# Josephson coupling energy and Josephson inductance

A weak link between two superconductors stores a free energy $F(\phi)$ that depends on the phase difference $\phi$ across it. The first derivative of $F$ gives the supercurrent, and the second gives the inverse inductance. Sections 1 to 4 derive these relations for a general link and for a sinusoidal one. Sections 5 to 7 calculate $F$ for a contact with one conduction channel, and section 8 evaluates the result for a model of an aluminium atomic contact.

## 1. Conventions and premises

The electron charge is $-e$ with $e>0$. The flux quantum and its reduced form are

$$\Phi_0=\frac{h}{2e},\qquad \bar\Phi=\frac{\Phi_0}{2\pi}=\frac{\hbar}{2e}.$$

Electrode 1 (left) and electrode 2 (right) have pair potentials $\Delta e^{i\theta_1}$ and $\Delta e^{i\theta_2}$ with $\Delta>0$. The phase difference is $\phi=\theta_1-\theta_2$ and the voltage is $V=V_1-V_2$. The current $I$ is the conventional current through the link from 1 to 2, so that $IV$ is the power delivered to the link. A prime denotes a derivative with respect to $\phi$ at fixed temperature.

The general relations rest on four premises.

- **P1.** Each electrode is in internal equilibrium at temperature $T$, with electrochemical potential $\mu_j=\mu-eV_j$.
- **P2.** No magnetic field penetrates the link, and the gauge is chosen so that the vector potential vanishes there. The normal-state Hamiltonian of the link is invariant under time reversal.
- **P3.** The phase is a classical parameter set by the external circuit. Charging energy and displacement current are assigned to that circuit and are not part of $F$ or $I$.
- **P4.** The phase changes slowly enough that the link passes through equilibrium states at temperature $T$. The process is then isothermal and reversible. The equilibrium free energy $F(\phi)$ is taken to be smooth.

## 2. Voltage and phase

The pair potential of an electrode is proportional to the pair amplitude $\langle\psi_\downarrow\psi_\uparrow\rangle$, where $\psi_s$ removes an electron of spin $s$. This amplitude is built from matrix elements between states that differ by one condensed pair. In the Heisenberg picture such an element has the time dependence

$$\langle N-2|\psi_\downarrow\psi_\uparrow|N\rangle\propto e^{-i(E_N-E_{N-2})t/\hbar},$$

where $E_N$ is the energy of the state with $N$ electrons. By P1, adding a pair to electrode $j$ costs $E_N-E_{N-2}=2\mu_j$. Its phase therefore obeys $d\theta_j/dt=-2\mu_j/\hbar$. Subtracting the two equations and using $\mu_1-\mu_2=-eV$ gives the Josephson voltage relation

$$\frac{d\phi}{dt}=\frac{2eV}{\hbar},\qquad\text{or}\qquad V\,dt=\bar\Phi\,d\phi. \tag{1}$$

## 3. Current and coupling energy

### The current as a derivative of the free energy

In a time $dt$ the circuit does the work $\delta W=IV\,dt$ on the link. The first law gives the change of internal energy as $dU=\delta W+\delta Q$. For a reversible process the heat taken up is $\delta Q=T\,dS$, with $S$ the entropy. At constant temperature the free energy $F=U-TS$ then changes by

$$dF=dU-T\,dS=IV\,dt.$$

Equation (1) removes the time from this expression and leaves $dF=\bar\Phi I\,d\phi$. Because $F$ is a function of the equilibrium state, the current is a function of the phase:

$$I(\phi)=\frac{2e}{\hbar}\frac{dF}{d\phi},\qquad F(\phi)-F(0)=\frac{\Phi_0}{2\pi}\int_0^\phi I(\chi)\,d\chi. \tag{2}$$

The function $I(\phi)$ is the current-phase relation, and its maximum is the critical current $I_c$.

Two symmetries constrain it. Adding $2\pi$ to either phase leaves the pair potentials unchanged, so $F$ has period $2\pi$. Time reversal conjugates the pair potentials and so sends $\phi$ to $-\phi$; by P2 it leaves the spectrum unchanged, so $F$ is even. The current is therefore odd and periodic, and it vanishes at $\phi=0$ and $\phi=\pi$.

We define the Josephson coupling energy as half the free-energy difference between these two points:

$$E_J=\frac{F(\pi)-F(0)}{2}=\frac{\Phi_0}{4\pi}\int_0^\pi I(\phi)\,d\phi. \tag{3}$$

### The sinusoidal junction

For $I=I_c\sin\phi$, the integral in (2) is $I_c(1-\cos\phi)$. With the zero of energy placed at $\phi=0$,

$$F(\phi)=E_J(1-\cos\phi),\qquad E_J=\frac{\Phi_0I_c}{2\pi}=\frac{\hbar I_c}{2e}. \tag{4}$$

The minima of $F$ lie at multiples of $2\pi$ and are separated by barriers of height $2E_J$, in agreement with the definition (3).

## 4. The small-signal inductance

### General form

Let the phase make a small excursion about a bias value, $\phi=\phi_b+\delta\phi(t)$. To first order in $\delta\phi$ the current changes by $\delta I=I'(\phi_b)\,\delta\phi$. Equation (1) gives $V=\bar\Phi\,d(\delta\phi)/dt$. Where $I'(\phi_b)\neq0$, we can eliminate $\delta\phi$ and obtain

$$V=\frac{\bar\Phi}{I'(\phi_b)}\,\frac{d(\delta I)}{dt}.$$

This is the law of an inductor, $V=L_J\,d(\delta I)/dt$, with the Josephson inductance

$$L_J(\phi_b)=\frac{\Phi_0}{2\pi\,I'(\phi_b)}=\frac{\bar\Phi^2}{F''(\phi_b)}. \tag{5}$$

The second form follows from $I'=F''/\bar\Phi$. At a maximum of the current $I'=0$, so $1/L_J$ vanishes there.

The same inductance appears in the stored energy. Expanding $F$ to second order and substituting $\delta\phi=L_J\,\delta I/\bar\Phi$ gives

$$F(\phi_b+\delta\phi)-F(\phi_b)=\bar\Phi I(\phi_b)\,\delta\phi+\tfrac12L_J\,(\delta I)^2.$$

The first term is the work done by the bias current, and the second is the energy of an inductor carrying the signal current.

### Sinusoidal form

For $I=I_c\sin\phi$, equation (5) becomes

$$L_J(\phi_b)=\frac{\Phi_0}{2\pi I_c\cos\phi_b}=\frac{\bar\Phi^2}{E_J\cos\phi_b}. \tag{6}$$

A single parameter, $I_c$, thus fixes the barrier height and the inductance at every phase. On the branch $|\phi_b|<\pi/2$, the bias current $I_b=I_c\sin\phi_b$ can replace the phase, which gives $L_J=\bar\Phi/\sqrt{I_c^2-I_b^2}$.

### The sign of the inductance

The integral of $I'$ over one period is zero. Any link with a nonzero supercurrent therefore has a range of phases in which $L_J$ is negative. Whether such a phase is stable depends on the circuit.

An ideal current source $I_b$ does the work $\bar\Phi I_b\,d\phi$, so the potential to be minimised is $F(\phi)-\bar\Phi I_b\phi$. It is stationary where $I(\phi)=I_b$, and its curvature is $\bar\Phi^2/L_J$. Under current bias, points with positive $L_J$ are stable and points with negative $L_J$ are unstable.

If a superconducting loop of inductance $L_g$ closes the link, the potential is $F(\phi)+\bar\Phi^2(\phi-\phi_x)^2/2L_g$. Here $\phi_x$ is the applied flux divided by $\bar\Phi$, and the second term is the energy of the current in the loop. A stationary point has positive curvature, and is stable, when

$$\frac1{L_J(\phi_b)}+\frac1{L_g}>0. \tag{7}$$

A point with negative $L_J$ can thus be held by a loop with $L_g<|L_J|$.

## 5. The spectrum of a single-channel contact

### Model

Three further premises define the contact.

- **P5.** The electrodes are spin-singlet, s-wave BCS superconductors treated in mean-field theory. The gap $\Delta$ is small compared with the Fermi energy and with the Debye energy $k_B\Theta_D$, and the pair potential is taken as independent of energy.
- **P6.** One spin-degenerate channel runs along $x$, with the same Fermi wave number $k_F$ and Fermi velocity $v_F$ on both sides. The pair potential is $\Delta e^{i\theta_1}$ for $x<0$ and $\Delta e^{i\theta_2}$ for $x>0$, and its magnitude does not depend on $\phi$.
- **P7.** The contact is a scatterer at $x=0$, short compared with $\hbar v_F/\Delta$. Its normal-state scattering amplitudes are independent of energy, and its transmission probability satisfies $0<\tau<1$.

By P4 we need the spectrum at fixed $\phi$ and zero voltage. The electron and hole amplitudes $u(x)$ and $v(x)$ of a quasiparticle of energy $E$ obey the Bogoliubov–de Gennes equation

$$\begin{pmatrix}H_0&\Delta(x)\\ \Delta^*(x)&-H_0\end{pmatrix}\begin{pmatrix}u\\ v\end{pmatrix}=E\begin{pmatrix}u\\ v\end{pmatrix}.$$

Here $\Delta(x)$ is the pair potential of P6, and $H_0$ is the real normal-state Hamiltonian, measured from $\mu$.

### Solutions in the electrodes

Write $u=\sum_\sigma u_\sigma(x)e^{i\sigma k_Fx}$ and $v=\sum_\sigma v_\sigma(x)e^{i\sigma k_Fx}$ with $\sigma=\pm1$. The envelopes vary on the scale $\hbar v_F/\Delta$, which is long compared with $1/k_F$ by P5. To leading order in the ratio of these lengths, $H_0$ acts on an envelope as $-i\sigma\hbar v_F\,\partial_x$. In electrode $j$ this gives

$$-i\sigma\hbar v_F\,\partial_xu_\sigma+\Delta e^{i\theta_j}v_\sigma=Eu_\sigma,\qquad i\sigma\hbar v_F\,\partial_xv_\sigma+\Delta e^{-i\theta_j}u_\sigma=Ev_\sigma. \tag{8}$$

For a state inside the gap, put $E=\Delta\cos\gamma$ with $0<\gamma<\pi$. A bound state varies as $e^{\kappa x}$ on the left and as $e^{-\kappa x}$ on the right. The two equations (8) are compatible if $E^2+(\hbar v_F\kappa)^2=\Delta^2$, so $\hbar v_F\kappa=\Delta\sin\gamma$. The first of them then fixes the ratio of hole to electron amplitude:

$$\frac{v_\sigma}{u_\sigma}=e^{-i\theta_1}e^{i\sigma\gamma}\quad(x<0),\qquad \frac{v_\sigma}{u_\sigma}=e^{-i\theta_2}e^{-i\sigma\gamma}\quad(x>0).$$

Collect the amplitudes just left (L) and just right (R) of the scatterer in columns $\mathbf u=(u_+,u_-)^T$ and $\mathbf v=(v_+,v_-)^T$. With $\Gamma=\mathrm{diag}(e^{i\gamma},e^{-i\gamma})$, the ratios read

$$\mathbf v_L=e^{-i\theta_1}\Gamma\,\mathbf u_L,\qquad \mathbf v_R=e^{-i\theta_2}\Gamma^{-1}\mathbf u_R. \tag{9}$$

### Matching across the scatterer

By P7, $E$ and $\Delta$ are dropped within the contact, so $u$ and $v$ both solve the normal-state equation at the Fermi energy. One transfer matrix therefore connects both across the scatterer:

$$\mathbf u_R=M\mathbf u_L,\qquad \mathbf v_R=M\mathbf v_L,\qquad M=\begin{pmatrix}a&b\\ b^*&a^*\end{pmatrix}. \tag{10}$$

The form of $M$ follows from the reality of $H_0$: the complex conjugate of a solution is a solution with right-moving and left-moving waves exchanged. Conservation of probability current requires $|a|^2-|b|^2=1$. A unit wave incident from the left has reflected amplitude $-b^*/a^*$ and transmitted amplitude $1/a^*$, so $|a|^2=1/\tau$.

Inserting (9) into (10) gives $e^{-i\theta_2}\Gamma^{-1}M\mathbf u_L=e^{-i\theta_1}M\Gamma\,\mathbf u_L$. After multiplication by $e^{i(\theta_1+\theta_2)/2}$ this is $K\mathbf u_L=0$, with

$$K=e^{i\phi/2}\Gamma^{-1}M-e^{-i\phi/2}M\Gamma=2i\begin{pmatrix}a\sin(\frac\phi2-\gamma)&b\,e^{-i\gamma}\sin\frac\phi2\\ b^*e^{i\gamma}\sin\frac\phi2&a^*\sin(\frac\phi2+\gamma)\end{pmatrix}.$$

The identity $\sin(\frac\phi2-\gamma)\sin(\frac\phi2+\gamma)=\sin^2\frac\phi2-\sin^2\gamma$ and the two conditions on $a$ and $b$ reduce the determinant to

$$\det K=\frac4\tau\left(\sin^2\gamma-\tau\sin^2\frac\phi2\right)=\frac4\tau\left(1-\frac{E^2}{\Delta^2}-\tau\sin^2\frac\phi2\right). \tag{11}$$

A bound state requires $\det K=0$. The solutions are the Andreev levels $E=\pm E_A$, where

$$E_A(\phi)=\Delta\sqrt{1-\tau\sin^2\frac\phi2}. \tag{12}$$

The level $E_A$ touches the gap edge at $\phi=0$ and falls to its minimum, $\Delta\sqrt{1-\tau}$, at $\phi=\pi$.

### The continuum

When $E$ is continued through the upper half-plane to real values above $\Delta$, the decaying waves become outgoing waves, and $\det K$ becomes the Jost determinant of the scattering problem. By the Krein–Friedel formula, the phase-dependent part of the density of states is $-\pi^{-1}\partial_E\arg\det K(E+i0)$. For $E>\Delta$, expression (11) is real and negative at every $\phi$, so its argument is constant. The continuum therefore adds no phase-dependent term to $F$, and the Andreev level carries the whole supercurrent of the model.

## 6. Free energy and current of the contact

In terms of its quasiparticles, the mean-field Hamiltonian is $\sum_{E_n>0}E_n(n_\uparrow+n_\downarrow-1)$, where $n_\uparrow$ and $n_\downarrow$ are the occupation numbers of level $n$. The additive constant omitted here contains $H_0$ and $|\Delta(x)|^2$, and by P6 it is independent of $\phi$.

The Andreev level thus has four many-body states. The empty state has energy $-E_A$, the two singly occupied states have energy zero, and the doubly occupied state has energy $+E_A$. In equilibrium with the electrodes all four are accessible, and their partition function is

$$Z=e^{E_A/k_BT}+2+e^{-E_A/k_BT}=4\cosh^2\frac{E_A}{2k_BT}.$$

Up to a term independent of the phase, $F=-k_BT\ln Z$ is

$$F(\phi)=-2k_BT\ln\left(2\cosh\frac{E_A(\phi)}{2k_BT}\right). \tag{13}$$

Its derivative is $F'=-E_A'\tanh(E_A/2k_BT)$. Differentiating the square of (12) gives $E_A'=-\tau\Delta^2\sin\phi/4E_A$. Equation (2) then yields the current-phase relation

$$I(\phi)=\frac{e\tau\Delta^2}{2\hbar}\,\frac{\sin\phi}{E_A(\phi)}\,\tanh\frac{E_A(\phi)}{2k_BT}. \tag{14}$$

A second derivative, inserted in (5), gives the inductance:

$$\frac{\bar\Phi^2}{L_J}=-E_A''\tanh\frac{E_A}{2k_BT}-\frac{(E_A')^2}{2k_BT\cosh^2(E_A/2k_BT)}. \tag{15}$$

The first term comes from the curvature of the level at fixed occupation. The second comes from the change of the occupations with phase, so it depends on P4.

Suppose instead that the signal is too fast for the occupations to relax, yet slow enough to cause no transitions. The entropy is then constant, and the work equals the change of the mean energy $-E_A(\phi)\tanh[E_A(\phi_b)/2k_BT]$. The curvature of this energy at $\phi_b$ is the first term of (15). The second term vanishes as $T\to0$, because $E_A$ stays positive for $\tau<1$, so the two kinds of signal see the same inductance in that limit.

### Small transmission

To first order in $\tau$, equation (12) gives $E_A=\Delta-\frac14\tau\Delta(1-\cos\phi)$. Expanding (13) to the same order produces the sinusoidal form (4), with

$$E_J=\frac{\tau\Delta}{4}\tanh\frac{\Delta}{2k_BT},\qquad I_c=\frac{\pi\Delta}{2eR_N}\tanh\frac{\Delta}{2k_BT}. \tag{16}$$

Here $R_N=\pi\hbar/e^2\tau$ is the Landauer resistance of one spin-degenerate channel in the normal state. The second relation is the Ambegaokar–Baratoff formula. Equations (4) and (6) thus describe the contact in the tunnel limit $\tau\to0$.

## 7. Arbitrary transmission at zero temperature

Define the reflection amplitude $r=\sqrt{1-\tau}$ and the reduced level energy $w=E_A/\Delta$, which runs from $1$ at $\phi=0$ to $r$ at $\phi=\pi$. In the limit $k_BT/r\Delta\to0$, equations (13) and (14) become

$$F(\phi)-F(0)=\Delta(1-w),\qquad I(\phi)=\frac{e\Delta}{\hbar}\,\frac{\tau\sin\phi}{2w}. \tag{17}$$

### Inductance

The curvature is $F''=-\Delta w''$. To express it through $w$, start from $w^2=1-\frac12\tau(1-\cos\phi)$, which implies

$$\tau\cos\phi=2w^2-1-r^2,\qquad \tau^2\sin^2\phi=4(1-w^2)(w^2-r^2).$$

One differentiation of $w^2$ gives $ww'=-\frac14\tau\sin\phi$, and hence

$$(w')^2=\frac{(1-w^2)(w^2-r^2)}{4w^2}. \tag{18}$$

A second differentiation gives $ww''+(w')^2=-\frac14\tau\cos\phi$. Substituting for $\cos\phi$ and $(w')^2$,

$$ww''=-\frac{2w^2-1-r^2}{4}-\frac{(1-w^2)(w^2-r^2)}{4w^2}=-\frac{w^4-r^2}{4w^2}.$$

The curvature and the inductance (5) are therefore

$$F''=\frac\Delta4\left(w-\frac{r^2}{w^3}\right),\qquad L_J(\phi)=\frac{\hbar^2}{e^2\Delta}\,\frac{w^3}{w^4-r^2}. \tag{19}$$

Setting $w=1$ and $w=r$ gives the values at the two zeros of the current:

$$L_J(0)=\frac{\hbar^2}{e^2\tau\Delta}=\frac{\hbar R_N}{\pi\Delta},\qquad L_J(\pi)=-r\,L_J(0). \tag{20}$$

By (19), $F''$ increases with $w$, so $1/L_J$ falls monotonically between $\phi=0$ and $\phi=\pi$. Its most negative value is $1/L_J(\pi)$. The loop condition (7) therefore holds at every phase if $L_g<rL_J(0)$.

### Critical current and coupling energy

The current peaks where $F''=0$, which by (19) is at $w^2=r$. The relation for $\tau\cos\phi$ then gives the critical phase $\phi_c$. Equation (18) gives $|w'|=(1-r)/2$ at that point, and $I=\Delta|w'|/\bar\Phi$ gives the critical current:

$$\cos\phi_c=-\frac{1-r}{1+r},\qquad I_c=\frac{e\Delta}{\hbar}(1-r). \tag{21}$$

Since $\cos\phi_c<0$, the maximum lies beyond $\pi/2$. It moves toward $\pi$ as $\tau\to1$.

The definition (3), applied to (17), gives the coupling energy

$$E_J=\frac\Delta2(1-r)=\frac{\Phi_0I_c}{2\pi}, \tag{22}$$

where the second equality follows by comparison with (21). At zero temperature the single-channel contact thus has the same relation between $E_J$ and $I_c$ as a sinusoidal junction, for every $\tau$ between 0 and 1.

The relation between inductance and critical current differs from the sinusoidal one. Combining (20) and (21) with $\tau=(1-r)(1+r)$ gives

$$L_J(0)=\frac{2}{1+r}\,\frac{\Phi_0}{2\pi I_c}. \tag{23}$$

The factor $2/(1+r)$ rises from 1 in the tunnel limit toward 2 as $\tau\to1$. Equation (6), used with the true critical current, therefore underestimates the zero-phase inductance of the contact.

How far does the contact depart from a sinusoidal junction of the same critical current at other phases? The plot shows the zero-temperature inverse inductance from (19), in units of $2\pi I_c/\Phi_0$, for three transmissions, together with the $\cos\phi_b$ that (6) gives in these units. As $\tau$ grows, the value at $\phi_b=0$ falls to $(1+r)/2$, the zero crossing at $\phi_c$ moves from $\pi/2$ toward $\pi$, and the negative part becomes narrower and deeper, reaching $-(1+r)/2r$ at $\phi_b=\pi$.

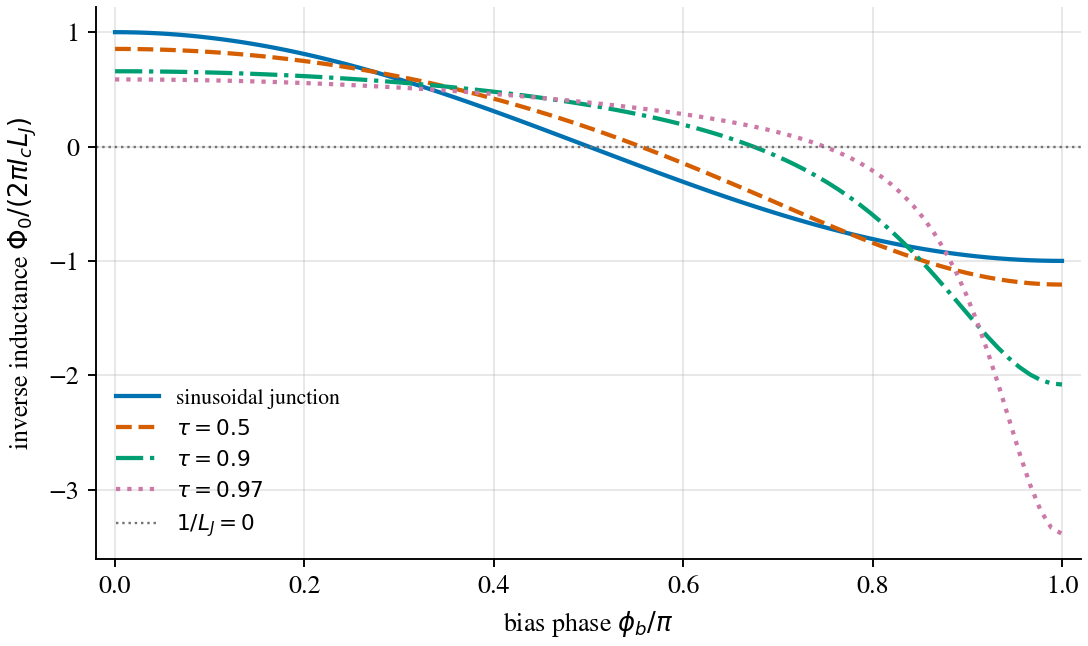

Equations (2) and (5) hold under P1 to P4, the latter to first order in the signal. Equations (12) to (15) require P5 to P7 as well, and (17) to (23) also require $k_BT\ll r\Delta$.

## 8. Numerical illustration: a model aluminium atomic contact

Model the contact as one channel with an assumed transmission $\tau$ = 0.9 between electrodes with an assumed gap $\Delta$ = 0.2 meV, at a temperature of 0.05 K. Premises P1 to P7 are taken to hold, and the results below belong to this model. With the compiled Debye temperature of Al, 428 K (listed by Wikipedia), the ratio $\Delta/k_B\Theta_D$ is 0.0054, consistent with the weak-coupling condition in P5.

The reflection amplitude is $r$ = 0.316, and the normal-state resistance is $R_N$ = 14.3 kΩ. The lowest value of the Andreev level is $r\Delta$ = 0.0632 meV, which is 14.7 times $k_BT$. The thermal factor in (14) then differs from 1 by at most 8.4 × 10⁻⁷, so we use the zero-temperature formulas of section 7.

1. Equation (21) gives the critical current $I_c$ = 33.3 nA, reached at $\phi_c$ = 2.12 rad, or 0.674 times $\pi$.
2. Equation (22) gives the coupling energy $E_J$ = 0.0684 meV, so that $E_J/k_B$ = 0.793 K.
3. Equation (20) gives the zero-phase inductance $L_J(0)$ = 15.0 nH.
4. A sinusoidal junction with the same $I_c$, and hence the same $E_J$, has $\Phi_0/2\pi I_c$ = 9.89 nH. The inductance of the contact is larger by the factor 1.52 of (23).

The table follows the contact over half a period, using (12), (17) and (19). Its last column is the sinusoidal result (6) for the same critical current.

| $\phi_b$ | $E_A$ (meV) | $F-F(0)$ (meV) | $I$ (nA) | $L_J$, contact (nH) | $L_J$, sinusoidal (nH) |
|---|---|---|---|---|---|
| $0$ | 0.200 | 0 | 0 | 15.0 | 9.89 |
| $\pi/5$ | 0.191 | 0.00879 | 13.5 | 16.1 | 12.2 |
| $2\pi/5$ | 0.166 | 0.0340 | 25.1 | 20.6 | 32.0 |
| $3\pi/5$ | 0.128 | 0.0718 | 32.5 | 51.7 | −32.0 |
| $4\pi/5$ | 0.0862 | 0.114 | 29.9 | −16.6 | −12.2 |
| $\pi$ | 0.0632 | 0.137 | 0 | −4.75 | −9.89 |

The currents and inductances of the contact agree with the finite-temperature expressions (14) and (15) to better than one part in $10^5$.

At $\phi_b=3\pi/5$ the two inductances have opposite signs. This phase lies below $\phi_c$, so it is stable under current bias for the contact and unstable for the sinusoidal junction. Between $\phi_c$ and $\pi$ the inductance of the contact is negative too. By (7) and (20), a superconducting loop holds the model contact stably at every phase if its inductance is below 4.75 nH.